\section*{The integral and the mapping}

\textbf{Lecturer.} Take a real vector $x$ with $N$ components, a coupling $g\ge0$, and the integral
\begin{equation}\label{Z}
Z(g)=\int\frac{d^Nx}{(2\pi)^{N/2}}\,e^{-x^2/2-g(x^2)^2/24}
=\frac{1}{\Gamma(\nu)}\int_0^\infty dt\,t^{\nu-1}e^{-t-gt^2/6}.
\end{equation}
The second form follows by integrating over angles, with $t=x^2/2$ and $\nu=N/2$. Throughout, $N$ is fixed. Expanding under the integral gives the asymptotic series
\begin{equation}
Z(g)\sim\sum_{j\ge0}z_jg^j,\qquad z_j=\Bigl(-\frac16\Bigr)^j\frac{(\nu)_{2j}}{j!},
\end{equation}
where $(\nu)_n=\Gamma(\nu+n)/\Gamma(\nu)$. At the other end, rescaling $t$ by $g^{-1/2}$ gives the strong-coupling amplitude
\begin{equation}\label{A}
A=\lim_{g\to\infty}g^{\nu/2}Z(g)=\frac{6^{\nu/2}\,\Gamma(\nu/2)}{2\,\Gamma(\nu)}.
\end{equation}

\textbf{Student.} The ratio $|z_{j+1}/z_j|$ grows like $2j/3$, so the radius of convergence is zero. How can those coefficients determine anything at infinite $g$?

\textbf{Lecturer.} Introduce a parameter $\rho>0$ and a new variable $\lambda$ through
\begin{equation}\label{map}
g=\frac{\rho\lambda}{(1-\lambda)^2},\qquad Z=(1-\lambda)^\nu F(\lambda),\qquad F\sim\sum_{k\ge0}P_k(\rho)\lambda^k .
\end{equation}
As $g$ runs from $0$ to $\infty$, $\lambda$ runs from $0$ to $1$. The prefactor, which is $(1-\lambda)^{1/2}$ for one component, equals $(\rho\lambda/g)^{\nu/2}$. It carries the strong-coupling power, so $F(1)=A\rho^{-\nu/2}$ is finite. The term $z_jg^j$ contributes $z_j\rho^j\lambda^j(1-\lambda)^{-\nu-2j}$ to $F$. The binomial series and the identity $(\nu)_{2j}(\nu+2j)_{k-j}=(\nu)_{k+j}$ then give
\begin{equation}\label{poly}
P_k(\rho)=\sum_{j=0}^k\frac{(\nu)_{k+j}}{j!\,(k-j)!}\Bigl(-\frac\rho6\Bigr)^j ,
\end{equation}
a polynomial built from $z_0,\dots,z_k$. The approximation of order $k$ is $Z_k=(1-\lambda)^\nu F_k$, with $F_k=\sum_{m=0}^kP_m\lambda^m$.

\textbf{Student.} But $Z$ does not depend on $\rho$, and $Z_k$ does. You have traded a divergent series for an arbitrary parameter.

\textbf{Lecturer.} We fix it anew at each order, by making the last coefficient vanish or be stationary:
\begin{equation}\label{rule}
P_k(\rho_k)=0\quad(k\text{ odd}),\qquad P_k'(\rho_k)=0\quad(k\text{ even}).
\end{equation}
I shall prove twice that, as $k\to\infty$,
\begin{equation}\label{claim}
k\rho_k\to R,\qquad |F-F_k|\le\lambda^{k+1}e^{-3k/R+o(k)},
\end{equation}
with a constant $R$ independent of $N$ and with $o(k)$ independent of $\lambda$ in $[0,1]$. The error of $Z$ is $(1-\lambda)^\nu(F-F_k)$, and that of $g^{\nu/2}Z$ is $(\rho_k\lambda)^{\nu/2}(F-F_k)$. Both therefore tend to zero uniformly in $g$, up to and including $g=\infty$.

\textbf{Student.} There are two rules in \eqref{rule}. Does each need its own proof?

\textbf{Lecturer.} The second reduces to the first. Mark the value of $\nu$ by a superscript. Differentiating \eqref{Z} gives $dZ^{(\nu)}/dg=-\nu(\nu+1)Z^{(\nu+2)}/6$. At fixed $\lambda$ this becomes $\partial_\rho F^{(\nu)}=-\nu(\nu+1)\lambda F^{(\nu+2)}/6$, so
\begin{equation}\label{shift}
\frac{dP_k^{(\nu)}}{d\rho}=-\frac{\nu(\nu+1)}{6}\,P_{k-1}^{(\nu+2)} .
\end{equation}
A stationary point at even order is a zero at the preceding odd order for $N+4$ components. If the zeros give a limit $R$ independent of $N$, the stationary points give the same limit. Both derivations will use the abbreviations
\begin{equation}\label{abbr}
a=\frac{3}{k\rho},\qquad \beta=\frac6\rho=2ak,\qquad w=\sqrt{1+a^2},\qquad h(a)=\ln\frac{1+w}{a}-w .
\end{equation}
Since $h'=-w/a$, the function $h$ falls monotonically from $+\infty$ to $-\infty$ and has a single zero, which I call $a_*$.

\section*{First derivation: a real integral and Taylor's remainder}

\textbf{Lecturer.} Replace $t$ by $(1-\lambda)t$ in \eqref{Z}. The Jacobian and the power of $t$ produce the prefactor $(1-\lambda)^\nu$, and the exponent becomes $-(1-\lambda)t-\rho\lambda t^2/6$. With the normalised positive weight $d\mu=t^{\nu-1}e^{-t}dt/\Gamma(\nu)$,
\begin{equation}\label{Freal}
F(\lambda)=\int d\mu\,e^{\lambda u},\qquad u=t-\frac{\rho t^2}{6}\le\frac{3}{2\rho}=\frac{ak}{2}.
\end{equation}
Because $u$ is bounded above, we may differentiate under the integral as $\lambda\to0^+$. Setting $t=\beta s$, we obtain
\begin{equation}\label{Pint}
P_k=\frac{1}{k!}\int d\mu\,u^k=\frac{\beta^{k+\nu}}{k!\,\Gamma(\nu)}\int_0^\infty ds\,s^{\nu-1}\bigl[s(1-s)e^{-2as}\bigr]^k .
\end{equation}

\textbf{Student.} Then the new series diverges too. For $t\ge12/\rho$ we have $|u|\ge\rho t^2/12$, so at fixed $\rho$ the even coefficients grow at least like $(\rho/12)^k\,\Gamma(2k+\nu)/k!$.

\textbf{Lecturer.} They do. The claim concerns the sequence of partial sums with $\rho=\rho_k$, in which all the terms change from one order to the next. A factor $\rho^k$ with $\rho\propto1/k$ turns that factorial growth into an exponential, whose base we can compute.

\textbf{Student.} First show that $\rho_k$ exists. A polynomial of degree $k$ could have many positive zeros, or none.

\textbf{Lecturer.} For even $k$ the integrand of \eqref{Pint} is nonnegative, so there is none; this is why the rule changes with parity. For odd $k$, \eqref{poly} is positive at $\rho=0$ and has a negative leading coefficient, so a positive zero exists. Moreover, $P_k$ is a positive multiple of
\begin{equation}
J(\beta)=\int_0^\infty ds\,s^{\nu+k-1}(1-s)^k e^{\beta(1-s)} .
\end{equation}
The derivative $dJ/d\beta$ contains the even power $(1-s)^{k+1}$ and is positive, so the zero is unique. By \eqref{shift}, the stationary point at even order exists and is unique as well.

To locate the zero, hold $a$ fixed and let $k$ grow. Split \eqref{Pint} at $s=1$. The inner part is positive, and the outer part has the sign $(-1)^k$. In each part the modulus of the bracket has one maximum, where
\begin{equation}
2as^2-2(1+a)s+1=0,\qquad s_\pm=\frac{1+a\pm w}{2a},\qquad |s_\pm(1-s_\pm)|=\frac{w\pm1}{2a^2}.
\end{equation}
Here $s_-<1<s_+$. Stirling's formula gives $\beta^k/k!=(2ae)^ke^{o(k)}$. By Laplace's method the outer and inner parts have the moduli $q_+^ke^{o(k)}$ and $q_-^ke^{o(k)}$, with
\begin{equation}\label{q}
q_\pm=2ae\,|s_\pm(1-s_\pm)|\,e^{-2as_\pm}=\frac{w\pm1}{a}\,e^{-a\mp w}=e^{-a\pm h(a)} .
\end{equation}
The last step uses $(w+1)(w-1)=a^2$. These estimates are uniform for $a$ in a closed bounded interval of positive numbers. The number of components enters through $s^{\nu-1}\beta^\nu/\Gamma(\nu)$, which affects the $o(k)$ and leaves $q_\pm$ unchanged.

For $a<a_*$ we have $h>0$, so the outer part dominates and $P_k<0$ at large odd $k$. For $a>a_*$ the inner part dominates and $P_k>0$. The unique zero is thus trapped in any given interval around $a_*$ once $k$ is large enough. Hence $k\rho_k\to R=3/a_*$, where
\begin{equation}\label{R}
a_*\,e^{\sqrt{1+a_*^2}}=1+\sqrt{1+a_*^2},\qquad a_*=0.66274,\qquad R=4.5266.
\end{equation}

\textbf{Student.} A last term that vanishes by cancellation says nothing about the error. I want a bound on $F-F_k$ itself.

\textbf{Lecturer.} Subtract the Taylor polynomial of degree $k$ from $e^{\lambda u}$ inside \eqref{Freal}. Where $u\le0$, Lagrange's form bounds the modulus of the remainder by $|\lambda u|^{k+1}/(k+1)!$. Where $u>0$, the remainder is a sum of positive terms whose successive ratios are at most $u/(k+2)<a/2$. For $a<2$ a geometric series bounds that sum, and the two regions together give
\begin{equation}\label{bound}
|F-F_k|\le\frac{\lambda^{k+1}}{1-a/2}\,\frac{1}{(k+1)!}\int d\mu\,|u|^{k+1}.
\end{equation}
The last factor is \eqref{Pint} at order $k+1$, with the inner and outer parts added in modulus, so it uses no cancellation. Along $\rho=\rho_k$ we have $a\to a_*<2$, and both rates in \eqref{q} tend to
\begin{equation}
e^{-a_*}=e^{-3/R}=0.5154.
\end{equation}
That proves \eqref{claim}, including the endpoint $\lambda=1$.

\section*{Second derivation: Cauchy's theorem in the mapped plane}

\textbf{Student.} Everything there rested on \eqref{Pint}. Can you reach the result without that representation and without expanding $e^{\lambda u}$?

\textbf{Lecturer.} Yes, from the analytic structure of $Z$. Put $\xi=\sqrt{6/g}$ and $t=\xi\tau$ in \eqref{Z}. Then
\begin{equation}
Z=\xi^\nu G(\xi),\qquad G(\xi)=\frac{1}{\Gamma(\nu)}\int_0^\infty d\tau\,\tau^{\nu-1}e^{-\xi\tau-\tau^2},
\end{equation}
and the factor $e^{-\tau^2}$ makes $G$ an entire function. Inserting the mapping gives
\begin{equation}\label{FG}
F(\lambda)=\Bigl(\frac\beta\lambda\Bigr)^{\nu/2}G(\xi),\qquad \xi=\sqrt\beta\,\bigl(\lambda^{-1/2}-\lambda^{1/2}\bigr).
\end{equation}
With principal branches, $F$ is analytic in the plane cut along the negative real axis. In particular it is analytic at $\lambda=1$, the image of infinite coupling.

\textbf{Student.} But the cut runs into the origin, the very point about which you expand. You cannot draw a circle around it.

\textbf{Lecturer.} We use a keyhole contour: a circle of radius $L>1$, the two lips of the cut, and a small circle about the origin. Near the origin the cut plane maps into $|\arg g|\le\pi$. There we rotate the path in \eqref{Z} to $\arg t=-\frac13\arg g$. Then $\operatorname{Re}t\ge|t|/2$ and $\operatorname{Re}(gt^2)\ge0$, so $|Z|\le2^\nu$. Thus $F$ is bounded, and the small circle contributes nothing as it shrinks.

On the upper lip, $\lambda=-\ell+i0$, we have $\lambda^{-\nu/2}=\ell^{-\nu/2}e^{-i\pi\nu/2}$ and $\xi=-i\eta$, where $\eta=\sqrt\beta\,(\ell^{-1/2}+\ell^{1/2})$. Define $D(\ell)=-\operatorname{Im}F(-\ell+i0)$. Subtracting the complex conjugate joins two half-lines in $\tau$ into a whole line, which we then shift by writing $\tau=y+i\eta/2$:
\begin{equation}\label{D}
\begin{aligned}
D(\ell)&=\frac{(\beta/\ell)^{\nu/2}}{2\,\Gamma(\nu)}\int_{-\infty}^\infty d\tau\,(-i\tau)^{\nu-1}e^{i\eta\tau-\tau^2}\\
&=\frac{(\beta/\ell)^{\nu/2}}{2\,\Gamma(\nu)}\,e^{-\eta^2/4}\int_{-\infty}^\infty dy\,\Bigl(\frac\eta2-iy\Bigr)^{\nu-1}e^{-y^2}.
\end{aligned}
\end{equation}
For large $\eta$ the last integral is asymptotic to $\sqrt\pi\,(\eta/2)^{\nu-1}$. Since $\eta^2\ge8ak$, at fixed $a$ and large $k$ the function $D$ is positive along the whole cut. The exponent is $\eta^2/4=3/(2|g|)$, so $D$ vanishes faster than any power as $\ell\to0$.

With $\zeta=Le^{i\theta}$, Cauchy's formula for $0<\lambda\le1$ reads
\begin{equation}
F(\lambda)=\int_{-\pi}^{\pi}\frac{d\theta}{2\pi}\,\frac{\zeta F(\zeta)}{\zeta-\lambda}+\int_0^L\frac{d\ell}{\pi}\,\frac{D(\ell)}{\ell+\lambda}.
\end{equation}
Expand both denominators as finite geometric sums with remainders. The coefficients of an asymptotic series are unique, so
\begin{equation}\label{Pc}
P_k=\int_{-\pi}^{\pi}\frac{d\theta}{2\pi}\,\frac{F(\zeta)}{\zeta^k}+(-1)^k\int_0^L\frac{d\ell}{\pi}\,\frac{D(\ell)}{\ell^{k+1}},
\end{equation}
\begin{equation}\label{rem}
\frac{F-F_k}{\lambda^{k+1}}=\int_{-\pi}^{\pi}\frac{d\theta}{2\pi}\,\frac{F(\zeta)}{\zeta^k(\zeta-\lambda)}-(-1)^k\int_0^L\frac{d\ell}{\pi}\,\frac{D(\ell)}{\ell^{k+1}(\ell+\lambda)}.
\end{equation}

\textbf{Student.} Your circle passes beyond $\lambda=1$, where $\xi$ is negative. No real coupling in \eqref{Z} gives such a $\xi$. What do you know about $F$ there?

\textbf{Lecturer.} Completing the square in $G$ gives, for large $v$ near the positive real axis,
\begin{equation}\label{grow}
G(-v)\simeq\frac{\sqrt\pi}{\Gamma(\nu)}\Bigl(\frac v2\Bigr)^{\nu-1}e^{v^2/4}.
\end{equation}
By \eqref{FG}, $v^2/4=\frac12ak\,(\zeta+1/\zeta-2)$. At $\zeta=-\ell$ the same expression equals $-\eta^2/4$. Up to powers, both integrands in \eqref{Pc} are therefore governed by the $k$th power of one function,
\begin{equation}
E(\zeta)=\frac1\zeta\exp\Bigl[\frac a2\Bigl(\zeta+\frac1\zeta-2\Bigr)\Bigr].
\end{equation}
Its stationary points satisfy $a\zeta^2-2\zeta-a=0$. Choose the radius to be the positive root, $L=(1+w)/a$, which exceeds $1$ for every $a>0$. The other root, $-1/L$, lies on the cut inside the circle. Using $L+1/L=2w/a$, we find
\begin{equation}\label{Evals}
E(L)=\frac{e^{w-a}}{L}=e^{-a-h},\qquad |E(-1/L)|=Le^{-w-a}=e^{-a+h}.
\end{equation}

On the cut the integrand is positive and $|E(-\ell)|$ has its maximum at $\ell=1/L$. The cut thus contributes $(-1)^ke^{k(-a+h)+o(k)}$ to $P_k$. On the circle, near $\theta=0$,
\begin{equation}
E(Le^{i\theta})=E(L)\exp\bigl[-\tfrac12w\theta^2+O(\theta^3)\bigr],
\end{equation}
so this saddle gives a positive Gaussian integral, of size $e^{k(-a-h)+o(k)}$.

\textbf{Student.} Formula \eqref{grow} does not cover the whole circle. The rest could be larger.

\textbf{Lecturer.} Use $|G(\xi)|\le G(\operatorname{Re}\xi)$, which follows from the integral for $G$. On the circle,
\begin{equation}
\operatorname{Re}\xi=-\sqrt\beta\,\bigl(L^{1/2}-L^{-1/2}\bigr)\cos(\theta/2).
\end{equation}
The exponent $v^2/4$ in this bound is its value at the saddle multiplied by $\cos^2(\theta/2)$. The arc outside any fixed neighbourhood of $\theta=0$ is therefore exponentially smaller than the saddle contribution.

At odd $k$ the circle and the cut have opposite signs. By \eqref{Evals} the cut dominates for $h>0$ and the circle for $h<0$. So at large odd $k$ the polynomial changes sign within any given interval around $a_*$, and there are zeros with $k\rho_k\to3/a_*$. This is \eqref{R} again, and \eqref{shift} extends it to even orders.

For the error, use $|\zeta-\lambda|\ge L-1$ and $\ell+\lambda\ge\ell$ in \eqref{rem}. The first costs a constant and the second one more power of $\ell$, and neither changes an exponential rate. Hence
\begin{equation}\label{gen}
|F-F_k|\le\lambda^{k+1}e^{k(-a+|h(a)|)+o(k)},
\end{equation}
uniformly for $\lambda$ in $[0,1]$ and for $a$ in a closed bounded interval of positive numbers. Letting $a\to a_*$ proves \eqref{claim} a second time.

\section*{The lowest orders at infinite coupling}

\textbf{Student.} Both proofs concern large $k$. What does the first order give?

\textbf{Lecturer.} From \eqref{poly}, $P_1=\nu-\rho\nu(\nu+1)/6$, so $\rho_1=12/(N+2)$ and $F_1=1$. The estimate of the amplitude at order $k$ is $A_k=\rho_k^{\nu/2}F_k(1)$. For $N=1$ we have $\rho_1=4$, and the limit of $g^{1/4}Z_1$ is $A_1=\sqrt2=1.414$, against $A=1.601$ from \eqref{A}. The sign of the difference follows from the first derivation: at odd $k$ Lagrange's remainder contains an even power of $u$, so $F_k<F$.

For higher orders, sum the binomial coefficients with $\sum_{n=0}^p(b)_n/n!=(b+1)_p/p!$ to get
\begin{equation}
A_k=\rho_k^{\nu/2}\sum_{j=0}^k\frac{(\nu)_{k+j+1}}{(\nu+2j)\,j!\,(k-j)!}\Bigl(-\frac{\rho_k}{6}\Bigr)^j .
\end{equation}
For $N=3$ the target is $A=2.650$. With $\delta_k=A_k/A-1$, the rule \eqref{rule} gives the following values.

\begin{center}
\begin{tabular}{ccccc}
 & \multicolumn{2}{c}{$N=1$} & \multicolumn{2}{c}{$N=3$}\\
$k$ & $k\rho_k$ & $\log_{10}|\delta_k|$ & $k\rho_k$ & $\log_{10}|\delta_k|$\\
\hline
1 & 4.000 & $-0.93$ & 2.400 & $-0.56$\\
5 & 4.418 & $-2.44$ & 3.848 & $-1.80$\\
10 & 4.255 & $-4.80$ & 3.972 & $-3.97$\\
15 & 4.490 & $-5.63$ & 4.276 & $-4.78$
\end{tabular}
\end{center}

Between orders 5 and 15, the inverse slope of $1/\rho_k$ against $k$ is 4.527 for $N=1$ and 4.527 for $N=3$, to be compared with $R=4.527$.

\section*{What each route assumes}

\textbf{Student.} Both routes start from \eqref{Z} and end with the same two exponentials. Where do their premises differ?

\textbf{Lecturer.} The first assumes that the mapping turns $F$ into the average of $e^{\lambda u}$ over a positive weight independent of $\lambda$, with $u$ real and bounded above. Its error bound also needs $a<2$. It uses no complex values of the coupling. In return it gives a unique $\rho_k$ at every order, the sign of the error at odd orders, and the inequality \eqref{bound} at finite $k$.

The second uses the integral to establish four properties. The function $g^{\nu/2}Z$ is entire in $g^{-1/2}$. The function $Z$ is bounded near $g=0$ for $|\arg g|\le\pi$. Its discontinuity at small negative $g$ has a fixed sign and the exponential factor $e^{-3/(2|g|)}$. Finally, $G$ grows according to \eqref{grow} near the negative $\xi$ axis and is bounded by $G(\operatorname{Re}\xi)$ elsewhere. The square in the mapping matters because it makes $\xi$ analytic at $\lambda=1$, so that the contour can enclose that point. This route finds a zero near $a_*$ at large odd order, but it does not show that the zero is unique.

\textbf{Student.} Neither error bound used the equation $P_k=0$ directly. Is the rule needed for convergence at all?

\textbf{Lecturer.} It is sufficient but not necessary. By \eqref{gen}, the choice $\rho=3/(ak)$ with fixed $a$ converges whenever $|h(a)|<a$. The sum $a+h$ has the negative derivative $1-w/a$ and tends to zero at large $a$, so it is positive. The difference $a-h$ increases and passes through zero at $a_c=0.4477$. Any constant $k\rho$ between $0$ and $3/a_c=6.700$ therefore gives convergence up to infinite $g$; the first route covers the part of this interval with $k\rho>3/2$.

The exponent $-a+|h|$ decreases for $a<a_*$ and increases for $a>a_*$. At fixed $N$, the rule \eqref{rule} thus selects, from the first $k$ orders of the divergent series, the scale $\rho_k\simeq R/k$ at which the error bound falls fastest.

The plot below shows the two exponents $\ln q_\pm=-a\pm h(a)$ against $a$; neither depends on $N$, and the larger one sets the rate in the error bound \eqref{gen}. That rate is negative to the right of $a_c=0.4477$, where the contribution of the outer part, or of the cut, begins to decay with $k$. It is lowest at the crossing $a_*=0.6627$, where the two contributions balance and can cancel in $P_k$ at odd order.

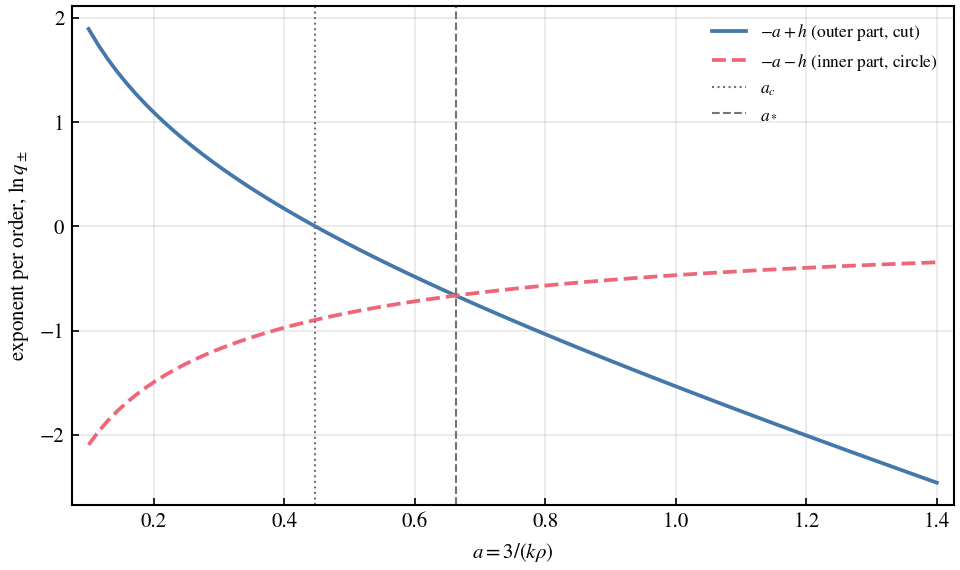

